# Why does the square of the grain size grow linearly with film thickness?

I am evaporating a Au contact layer at 200 °C, at a constant rate of 0.5 nm/s, up to a thickness of 200 nm. For the mean grain size I was given

$$D^2 = D_0^2 + \frac{K h}{R},$$

where $R$ is the deposition rate, $h$ is the thickness added since the film became continuous, $D_0$ is the grain size at that moment, and $K$ is proportional to boundary mobility times boundary energy. It is supposed to follow from $dD/dt = K/(2D)$.

I can integrate that equation. What I can't justify is the equation itself:

1. The boundaries get taller while the film grows. Why doesn't their height enter the growth law?
2. Single grains shrink and vanish. Why does the *mean* size obey such a simple law, and why is $K$ proportional to mobility times energy?
3. What would the formula give for a layer like mine?

---

## Answer

The height cancels, because a taller boundary has more energy to release but also more material to sweep through. The law for the mean follows from counting the grains that vanish. Below, $h$ is the total thickness and $h_0$ the thickness at which the film became continuous, so your $h$ is my $h-h_0$. The result is then

$$D^2 = D_0^2 + \frac{K\,(h-h_0)}{R},\qquad K=\beta M\gamma ,$$

with $M$ the boundary mobility, $\gamma$ the boundary energy per area and $\beta$ a pure number that is identified in step 3.

### Premises

- **Columnar grains.** From $h_0$ on, each grain boundary is a vertical sheet from substrate to top surface. It stays vertical and is mobile over its whole height.
- **Inherited crystal.** Arriving atoms continue the grain beneath them. They prolong each boundary straight up from its current position, and no new grains form.
- **Boundary energy is the one driving force.** All boundaries have the same $\gamma$ and the same $M$. The top surface stays flat. Surface energy, interface energy and stored elastic energy do not differ from grain to grain.
- **Linear kinetics.** A boundary under a driving pressure $P$ moves at the normal speed $v=MP$.
- **Balanced junctions.** Where three boundaries meet, their tensions balance at all times, and the junctions exert no drag.
- **Self-similar structure.** From $h_0$ on, the grain pattern seen from above keeps the same statistics when lengths are measured in units of the mean grain size.
- **Constant conditions.** $R$ and the temperature are constant, and so are $M$ and $\gamma$.

Seen from above, the film is a network of curves. "Area" below means area in this plan view, unless boundary area is named.

### Step 1: the film thickness cancels

Take a piece of boundary whose plan-view curve has curvature $\kappa$. Shift it by a small distance $\delta u$ toward its centre of curvature, with $\delta u=0$ at the ends of the piece.

An element of length $ds$ has radius $1/\kappa$ and subtends the angle $\kappa\,ds$. After the shift its radius is $1/\kappa-\delta u$, so its length becomes

$$\left(\frac1\kappa-\delta u\right)\kappa\,ds = ds-\kappa\,\delta u\,ds .$$

If $\delta u$ varies along the curve, the element also tilts. The tilt enters the length through the square of the slope of $\delta u$, which is of second order and drops out of the first variation. The boundary sheet has height $h$, so its energy changes by

$$\delta E=-\gamma h\int \kappa\,\delta u\,ds .$$

The volume swept by one element is $h\,\delta u\,ds$. The driving pressure is the energy released per volume swept:

$$P=\frac{\gamma h\,\kappa\,\delta u\,ds}{h\,\delta u\,ds}=\gamma\kappa .$$

The height $h$ has cancelled. With $v=MP$,

$$v=M\gamma\kappa, \tag{1}$$

directed toward the centre of curvature.

Deposition adds height to each sheet without moving its plan-view curve. Equation (1) therefore holds at every moment of the deposition, whatever thickness has been reached. This answers your first question.

### Step 2: how fast one grain gains or loses area

Let a grain have plan-view area $A$ and $n$ corners, that is, $n$ triple junctions on its outline.

**The corner angle.** At a junction, three equal tensions pull along unit vectors $\mathbf t_1,\mathbf t_2,\mathbf t_3$, and balance means $\mathbf t_1+\mathbf t_2+\mathbf t_3=0$. Hence

$$|\mathbf t_1+\mathbf t_2|^2=|\mathbf t_3|^2
\;\Rightarrow\; 2+2\,\mathbf t_1\!\cdot\mathbf t_2=1
\;\Rightarrow\; \mathbf t_1\!\cdot\mathbf t_2=-\tfrac12 .$$

The same holds for the other pairs. Each interior angle is therefore $2\pi/3$, and at each corner the direction of the outline jumps by $\pi-2\pi/3=\pi/3$.

**The total curvature.** Go once around the grain counterclockwise and count $\kappa$ as positive where the outline bulges outward. The tangent of a simple closed curve turns by $2\pi$ in total. Part of this turning happens along the smooth sides, and the rest at the $n$ corners:

$$\oint\kappa\,ds+n\,\frac{\pi}{3}=2\pi
\quad\Rightarrow\quad
\oint\kappa\,ds=\frac{\pi}{3}(6-n).$$

**The area rate.** By (1), a side that bulges outward moves inward, so the outward normal speed is $-M\gamma\kappa$. The area changes at the rate given by the outward speed integrated along the outline. The corners are isolated points and contribute no length to this integral. Thus

$$\frac{dA}{dt}=-M\gamma\oint\kappa\,ds=\frac{\pi}{3}M\gamma\,(n-6). \tag{2}$$

This is the von Neumann–Mullins law. Grains with fewer than six corners shrink, and grains with more than six grow. The shape of the sides has dropped out, and so has the size of the grain.

A circular grain enclosed in another one provides a check. It has $n=0$ and radius $r$, and its outline of length $2\pi r$ moves inward at the speed $M\gamma/r$. This gives $dA/dt=-2\pi M\gamma$, in agreement with (2).

### Step 3: from single grains to the mean

Consider a large plan-view area $S$, continued periodically so that it has no edge. It contains $N(t)$ grains, and the mean grain area is $\bar A=S/N$.

Let $F_n(A,t)\,dA$ be the number of grains with $n$ corners and an area between $A$ and $A+dA$. When neighbours switch, grains pass from one $n$ to another, but their number stays the same. By premise no grains are created. So $N$ changes through one process: grains shrink until their area reaches zero.

In a short time $dt$, a grain with $n<6$ corners loses the area $\frac{\pi}{3}M\gamma(6-n)\,dt$. The grains of this class that vanish are those whose area was smaller than this loss. Their number is the loss times the density $F_n$ at vanishing area, so

$$\frac{dN}{dt}=-\frac{\pi}{3}M\gamma\sum_{n<6}(6-n)\,F_n(0^+,t). \tag{3}$$

Here $0^+$ denotes the limit $A\to0$ from above, which is taken to be finite.

Self-similarity now fixes how $F_n$ depends on time. Measured in units of $\bar A$, the distribution does not change:

$$F_n(A,t)=\frac{N}{\bar A}\,\varphi_n\!\left(\frac{A}{\bar A}\right),
\qquad \sum_n\int_0^\infty\varphi_n(x)\,dx=1 .$$

The functions $\varphi_n$ are dimensionless and independent of time. The prefactor makes the sum over all grains equal to $N$. Inserting this in (3) gives

$$\frac{dN}{dt}=-c\,M\gamma\,\frac{N}{\bar A},\qquad
c=\frac{\pi}{3}\sum_{n<6}(6-n)\,\varphi_n(0^+). \tag{4}$$

Since $S$ is fixed, $\bar A=S/N$ yields

$$\frac{d\bar A}{dt}=-\frac{S}{N^2}\frac{dN}{dt}=-\frac{\bar A}{N}\frac{dN}{dt}=c\,M\gamma . \tag{5}$$

The mean grain area grows at a constant rate. The surviving grains share the area that the vanished grains have left.

### Step 4: the law for the grain size

Define the mean grain size $D$ as the diameter of a circle with the mean grain area:

$$\bar A=\frac{\pi}{4}D^2 .$$

Then (5) becomes

$$\frac{d(D^2)}{dt}=\frac{4c}{\pi}M\gamma\equiv K . \tag{6}$$

Because $d(D^2)/dt=2D\,dD/dt$, this is the equation you were given:

$$\frac{dD}{dt}=\frac{K}{2D}. \tag{7}$$

It also shows what $K$ contains:

$$K=\beta M\gamma,\qquad \beta=\frac{4c}{\pi}=\frac43\sum_{n<6}(6-n)\,\varphi_n(0^+). \tag{8}$$

The number $\beta$ depends on the statistics of the self-similar pattern and on nothing else. This answers your second question.

The value of $K$ belongs to the chosen definition of $D$. If another mean diameter is used, self-similarity makes it a fixed multiple $qD$. Multiplying (6) by $q^2$ shows that the law keeps its form, with $q^2K$ in place of $K$.

### Step 5: from time to thickness

At constant rate, $dh=R\,dt$. Dividing (6) by $R$ gives

$$\frac{d(D^2)}{dh}=\frac{K}{R}. \tag{9}$$

The right-hand side is constant. Integrating from $h_0$, where $D=D_0$, to $h$ gives

$$\boxed{\,D^2=D_0^2+\frac{K\,(h-h_0)}{R}\,} \tag{10}$$

Thickness appears here as a clock: $(h-h_0)/R$ is the time the boundaries have had to move.

### What follows from it

**Rate.** At fixed $K$, $h_0$ and final thickness $h$, the gain $D^2-D_0^2$ is proportional to $1/R$. Doubling the rate then halves the gain in $D^2$.

**Changing conditions.** By (1), the plan-view network moves at a speed proportional to $M\gamma$. A change of $M\gamma$ with time thus changes the pace at which the network runs through its states, while the sequence of states stays the same. Equation (9) then holds with the momentary values, and

$$D^2=D_0^2+\int_{h_0}^{h}\frac{K(h')}{R(h')}\,dh' .$$

If the shutter is closed for a time $t_w$ while the film stays hot, (6) adds $K t_w$ to $D^2$ although $h$ does not change.

**Memory of the start.** Differentiating (10) at fixed $h$ gives $\partial D/\partial D_0=D_0/D$. An uncertainty in the initial grain size is thus passed on with the factor $D_0/D$, which falls as the film grows.

**Survivors.** Since $N=S/\bar A$, the fraction of the initial grains still present is $N/N_0=D_0^2/D^2$.

**Grain size against thickness.** The ratio $\lambda=K/R$ is a length. Suppose the film starts with $D_0=h_0$. Then (10) gives

$$D^2-h^2=h_0^2+\lambda(h-h_0)-h^2=(h-h_0)(\lambda-h_0-h). \tag{11}$$

If $\lambda>2h_0$, the grains are wider than the film is thick for $h_0<h<\lambda-h_0$. At $h=\lambda-h_0$ both lengths are equal, and beyond that the grains are taller than wide.

### Numerical illustration: a contact layer at 200 °C

The kinetic parameters below are assumed, so the results describe a model of your contact layer and are not measured properties of gold.

The conditions are yours: substrate at 200 °C, $R$ = 0.5 nm/s, final thickness 200 nm. The assumed parameters are:

- thickness at which the film is continuous: $h_0$ = 20 nm
- grain size at that point: $D_0$ = 20 nm
- boundary energy: $\gamma$ = 0.4 J/m²
- boundary mobility at 200 °C: $M$ = 100 nm/s per GPa
- structure number: $\beta$ = 1

From (8), $K=\beta M\gamma$ = 40 nm²/s, and the length $\lambda=K/R$ is 80 nm. The boundaries have $(h-h_0)/R$ = 360 s to move. Equation (10) then gives a final grain size of

**$D$ = 122 nm.**

On the way there, the model film passes through these states:

| $h$ (nm) | $D$ (nm) | $D/h$ | $N/N_0$ |
|---|---|---|---|
| 20 | 20 | 1 | 1 |
| 60 | 60 | 1 | 0.111 |
| 100 | 82.5 | 0.825 | 0.0588 |
| 200 | 122 | 0.608 | 0.0270 |

The second row is the crossing point $h=\lambda-h_0$ from (11). In the last row, one grain is left for every 37 that were there at $h_0$. A small error in the assumed $D_0$ enters the final $D$ with the factor 0.16.

At twice the deposition rate, with $K$, $D_0$ and $h_0$ unchanged, the same thickness would end with $D$ = 87.2 nm.

Film thickness $h$ is varied in the plot from 20 nm to 200 nm, and the curves show $D$ from (10) at 0.5 nm/s and at twice that rate, with $K$ = 40 nm²/s, $D_0$ = 20 nm and $h_0$ = 20 nm held fixed. At the lower rate the grains are wider than the film is thick until the curve meets the line $D=h$ at 60 nm, and taller than wide after that. At the doubled rate the curve lies below this line from the start of growth on.

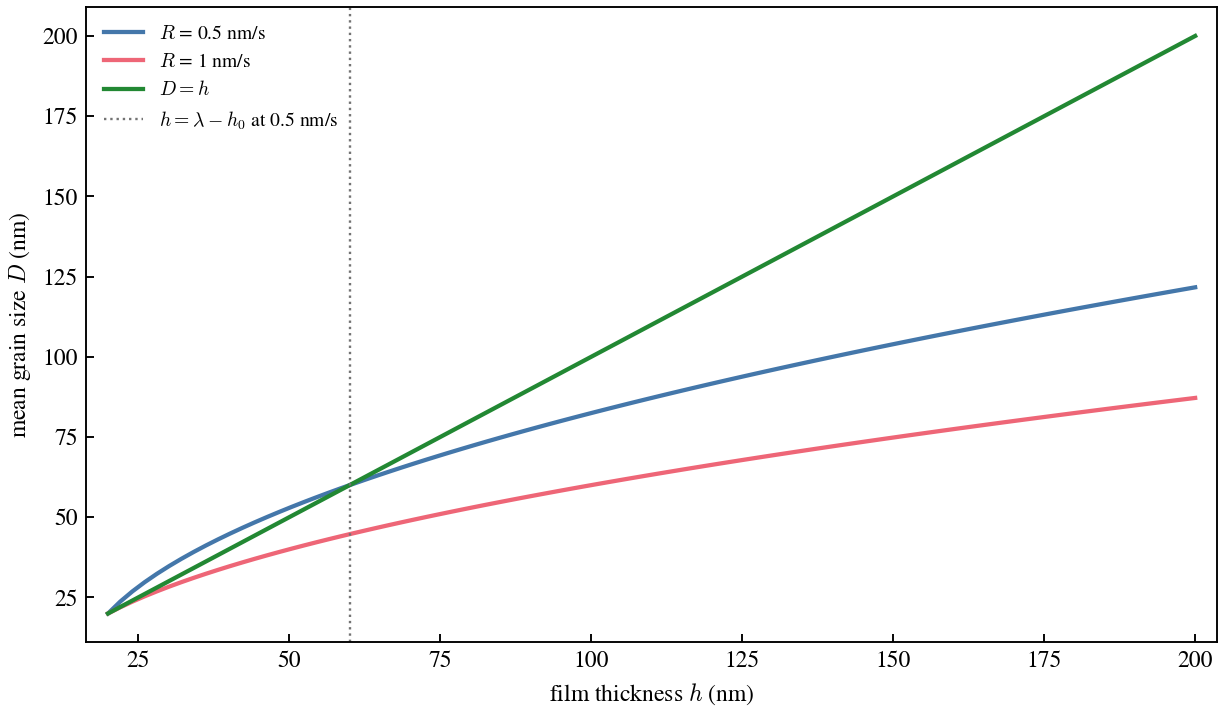

To compare temperatures, assume in addition that the mobility follows an Arrhenius law, $M\propto e^{-Q/k_BT}$, with an assumed activation energy $Q$ = 1 eV, and that $\gamma$, $\beta$, $D_0$ and $h_0$ stay the same. By (10), two depositions to the same thickness give the same grain size when $K/R$ is the same. The rate must therefore rise by the factor

$$\frac{R_2}{R_1}=\exp\!\left[\frac{Q}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

With $T_1$ = (200 + 273.15) K and a substrate that is 20 K hotter, this factor is 2.70. A rate of 1.35 nm/s would then reproduce the grain size of 122 nm at 200 nm thickness.